# Shadowing of a trench in a 35 nm nickel absorber

A trench in an absorber shades the mirror beneath it twice: once as light enters and once as it leaves. This page derives the width that survives, then changes one condition at a time and asks how that width responds.

## Model and conventions

All lengths are at mask scale. The $x$ axis runs across the trench, $y$ along it, and $z$ points up.

- The absorber occupies $0\le z\le h$. Its walls are vertical, at $x=0$ and $x=w$, and absorber fills every $x$ outside the trench. The trench is unlimited along $y$.
- The absorber is opaque: a ray that enters it is lost. Opacity is a premise here, so nickel enters the geometry through its height $h$ alone.
- The multilayer is replaced by one equivalent mirror plane at $z=-d$. Rays run straight to this plane and reflect specularly.
- Light travels as parallel rays at angle $\theta$ from the mask normal, with $0\le\theta<\pi/2$. In the baseline the plane of incidence lies across the trench and the rays drift towards $+x$.

The baseline has $h=$ 35 nm, $w=$ 80 nm and $\theta=$ 6°. The mirror depth is an assumed model parameter, $d=$ 50 nm.

## The clear width

Label each ray by the point $x_m$ where it meets the mirror plane. Specular reflection reverses the vertical part of its direction and keeps the horizontal part. At height $z$ the incoming and outgoing legs are therefore at

$$x_{\rm in}(z)=x_m-(z+d)\tan\theta,\qquad x_{\rm out}(z)=x_m+(z+d)\tan\theta .$$

The ray survives if both positions lie between the walls for every $z$ from $0$ to $h$. Since $x_{\rm in}\le x_{\rm out}$, two conditions suffice: $x_{\rm in}>0$ and $x_{\rm out}<w$. Both are strictest at the top edge, $z=h$, which gives

$$(h+d)\tan\theta< x_m< w-(h+d)\tan\theta .$$

The clear width $C$ is the length of this interval:

$$\boxed{C=w-2(h+d)\tan\theta}$$

This holds while the right-hand side is positive; otherwise $C=0$. Every outgoing ray shifts sideways by the same amount between two heights, so the reflected strip has width $C$ in any horizontal plane above the mirror that it reaches.

The shadow is the missing part,

$$S=w-C=2(h+d)\tan\theta .$$

One half of $S$ is lost on the way in, at the left side of the mirror strip. The other half is lost on the way out, at the right side.

For the baseline, $S$ is 17.87 nm and $C$ is 62.13 nm. The shadow takes 22.3 % of the trench width.

## The question

Start from the baseline each time and change one condition, with the rest held fixed. Does the clear width grow, shrink or stay, and by how much?

- **A.** The absorber height is doubled to 70 nm.
- **B.** The mirror plane is raised by 10 nm. Compare this with thinning the absorber by the same amount.
- **C.** The trench is narrowed to 60 nm.
- **D.** The angle of incidence is raised to 9°.
- **E.** The plane of incidence is turned about the mask normal by 60°, away from the direction across the trench.
- **F.** The walls lean outward by 3° from the normal, then by 10°. The width at the foot stays $w$, so the trench opens upward.
- **G.** Nickel is replaced by another opaque absorber of the same height, with $d$ unchanged.

## First, by reasoning

**A: shrinks.** The top edges move up and cut off more rays. The shadow does not double, because the path below the absorber base keeps its length. Doubling $h$ multiplies $S$ by $(2h+d)/(h+d)$, which lies between 1 and 2 for positive $d$.

**B: grows.** A higher mirror shortens the sideways drift between the top edge and the mirror. That drift depends on the sum $h+d$, so removing a given length from $d$ or from $h$ has the same effect.

**C: shrinks by the full narrowing.** The shadow contains no $w$. The same loss is now taken from a smaller opening, so the shaded fraction of the trench rises in the ratio of the old width to the new.

**D: shrinks.** The shadow follows $\tan\theta$, and $\tan\theta/\theta$ increases with $\theta$ between zero and a right angle. Raising the angle by a factor of 1.5 therefore raises the shadow by more than that factor.

**E: grows.** Part of the sideways drift now runs along the trench, where no wall stands in the way. The part across the trench carries a factor $\cos\varphi$, where $\varphi$ is the angle of turning. Here the cosine is one half, so half the shadow should disappear.

**F: grows, then stops growing.** Leaning the walls moves the top edges out of the way. Once the walls lean more than the rays, a ray that clears the foot also clears everything above it. Further leaning then gains nothing, and the shadow due to the depth $d$ remains.

**G: stays.** Two opaque absorbers with the same outline stop the same rays.

## Then, by calculation

**A.** Subtracting the two clear widths gives

$$\Delta C=-2\tan\theta\,\Delta h .$$

With $\Delta h=h$ the loss is 7.36 nm. The shadow grows by a factor of 1.41, in place of 2.

**B.** For an upward mirror shift $\delta$,

$$\Delta C=+2\delta\tan\theta .$$

The gain is 2.10 nm. Thinning the absorber by $\delta$ gives the same expression and the same gain.

**C.** Here $\Delta C=\Delta w$, a loss of 20.00 nm. The shaded fraction rises from 22.3 % to 29.8 %.

**D.** For a finite change from $\theta$ to $\theta'$,

$$\Delta C=-2(h+d)\,(\tan\theta'-\tan\theta),$$

which is a loss of 9.06 nm. The slope at the starting angle gives a quick estimate:

$$\Delta C\approx-\frac{2(h+d)}{\cos^2\theta}\,\Delta\theta ,$$

with $\Delta\theta$ in radians. It predicts a loss of 9.00 nm. The estimate is too small because $1/\cos^2\theta$ rises along the way.

Setting $C=0$ gives the angle at which the trench closes:

$$\theta_c=\arctan\frac{w}{2(h+d)} .$$

In this model it is 25.2°. The new angle in D lies below it, so the formula for an open trench applies.

**E.** The incoming direction is

$$(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ -\cos\theta).$$

For each unit of descent, $x$ changes by $\tan\theta\cos\varphi$. The trench sets no condition on $y$, so the earlier derivation carries over with this slope:

$$C=w-2(h+d)\tan\theta\cos\varphi,\qquad 0\le\varphi\le\pi/2 .$$

The clear width grows by 8.93 nm, half of the baseline shadow. When the plane of incidence lies along the trench, $\cos\varphi=0$ and the whole width $w$ is clear.

**F.** Let the walls lean by $\beta$ from the normal. At height $z$ they stand at $-z\tan\beta$ and $w+z\tan\beta$. The incoming leg clears the left wall if

$$x_m>d\tan\theta+z(\tan\theta-\tan\beta)\quad\text{for every } 0\le z\le h .$$

For $\beta<\theta$ the right side is largest at the top edge. For $\beta>\theta$ it is largest at the foot. For $\beta=\theta$ it is the same at every height. The outgoing leg gives the mirror-image condition at the right wall, so

$$C=w-2d\tan\theta-2h\,\max(\tan\theta-\tan\beta,\,0).$$

At 3° the gain is $2h\tan\beta$, or 3.67 nm. At 10° the walls lean more than the rays and the gain has reached its ceiling, $2h\tan\theta$, or 7.36 nm. This equals the size of the loss in A, since doubling the height adds the same $2h\tan\theta$ that fully cleared walls remove. The remaining shadow is $2d\tan\theta$, or 10.51 nm.

Rays at 6° are compared with rays at 9° in the plot of clear width against wall lean, with $h=$ 35 nm, $d=$ 50 nm and a foot width $w=$ 80 nm held fixed. Each curve rises until $\beta=\theta$ and is flat beyond it. The steeper angle of incidence needs more lean to reach its ceiling, and that ceiling is lower.

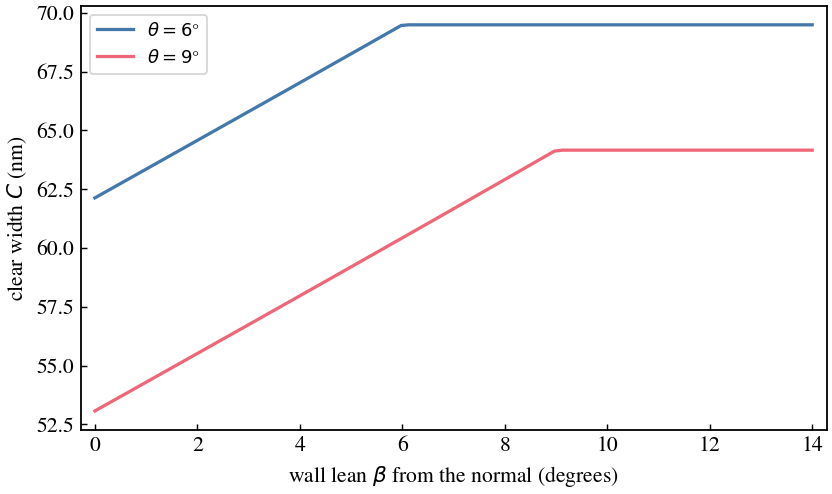

**G.** None of $w$, $h$, $d$ and $\theta$ changes, so $\Delta C=0$.

## Results side by side

| Change | Clear width (nm) | Response (nm) |
|---|---:|---:|
| Baseline | 62.13 | 0 |
| A: height doubled | 54.77 | -7.36 |
| B: mirror raised | 64.23 | +2.10 |
| C: trench narrowed | 42.13 | -20.00 |
| D: steeper angle of incidence | 53.07 | -9.06 |
| E: plane of incidence turned | 71.07 | +8.93 |
| F: walls leaning 3° | 65.80 | +3.67 |
| F: walls leaning 10° | 69.49 | +7.36 |
| G: other opaque material | 62.13 | 0 |

## Which responses depend on the assumed depth?

Each clear width in the table contains the assumed $d$. Several of the responses do not. In A, B, C and F the depth cancels when the baseline is subtracted, provided the trench is open before and after the change. In G there is nothing to subtract.

D and E change the slope of the rays, and that slope acts over the whole height $h+d$. Their responses therefore grow with $d$. If the mirror lay 10 nm deeper than assumed, the loss in D would be larger by 1.07 nm and the gain in E by 1.05 nm.

This gives a rule for the next change you meet. If it alters a length, multiply the change in $h+d$ by $2\tan\theta$ and subtract it from the change in $w$. If it alters the direction of the rays, multiply the change in their slope across the trench by $2(h+d)$; that is the change in shadow. Both steps assume vertical walls and a trench that stays open.